# Valley population and mobility in monolayer MoS₂

In monolayer MoS₂, conduction electrons occupy two K valleys and, at an energy $\Delta$ higher, six Q valleys. Photoemission can in principle show where the electrons sit; an electrical measurement gives their mobility $\mu$. The curves connect the two in a semiclassical transport model at 300 K, with round parameters that illustrate the physics rather than predict values for a device. Along each curve only $\Delta$ changes, as it could under strain. The Q mass $m_Q$ takes two trial values; the K mass stays at $0.5\,m_e$.

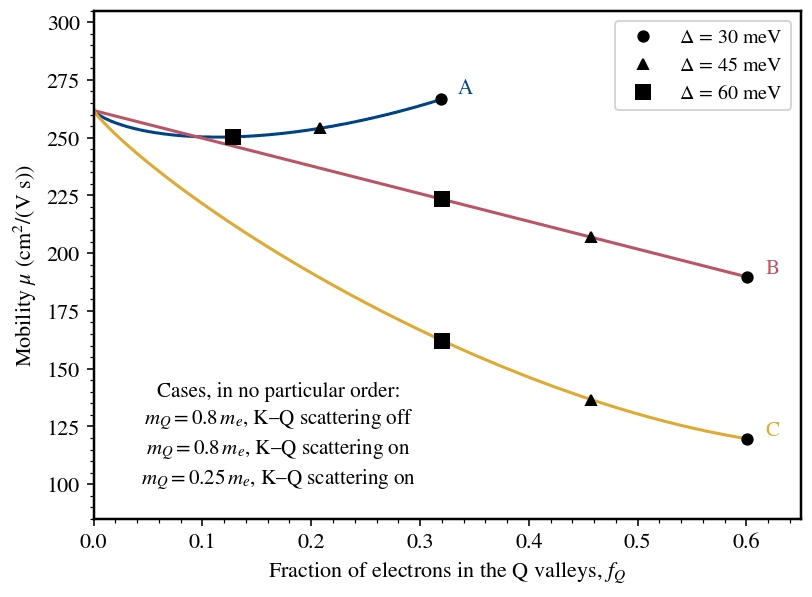

**Examiner:** Which curve has K–Q scattering switched off?

**Student:** A. It lies highest over most of its range, and removing a scattering channel raises the mobility.

**Examiner:** Compare markers of the same shape. Where do they sit along the horizontal axis?

**Student:** On B and C they stand directly above one another. On A they are shifted left. In equilibrium the population depends on the gap, the temperature and the densities of states, which scale with mass. Scattering doesn't enter. So B and C share the heavy Q mass, and A has the light one. I withdraw my answer: B is the curve without K–Q scattering, because it lies above C at equal population.

**Examiner:** Why is B straight?

**Student:** Each valley then keeps a fixed mobility. Changing the gap only moves electrons between valleys, so the total is a weighted average, linear in $f_Q$.

**Examiner:** What do population and mobility together give you there?

**Student:** The mobility of the Q electrons alone. From the left axis to its circle, B loses about 72 cm²/(V s) over a population change of 0.60. That is 120 for a complete transfer. Subtracting this from the intercept gives the Q mobility, without ever emptying the K valleys.

**Examiner:** Can you extend C in the same way?

**Student:** No, C bends. As the gap shrinks, more K electrons have enough energy to scatter into Q, so the K mobility changes along with the population.

**Examiner:** A bends too. Can its circle still tell you anything about the Q electrons?

**Student:** A lower bound. At the left end, K–Q scattering has almost vanished, so the K electrons are at their best. At the circle they must be slower, yet the average is about 5 cm²/(V s) above the starting value. The Q electrons have to supply that excess, and they are only 0.32 of the total. Their mobility therefore exceeds the starting value by at least $5/0.32\approx16$ cm²/(V s).

**Examiner:** Why “at least”?

**Student:** Because I gave the K electrons their best mobility. Whatever they have lost to scattering, the Q electrons must make up as well.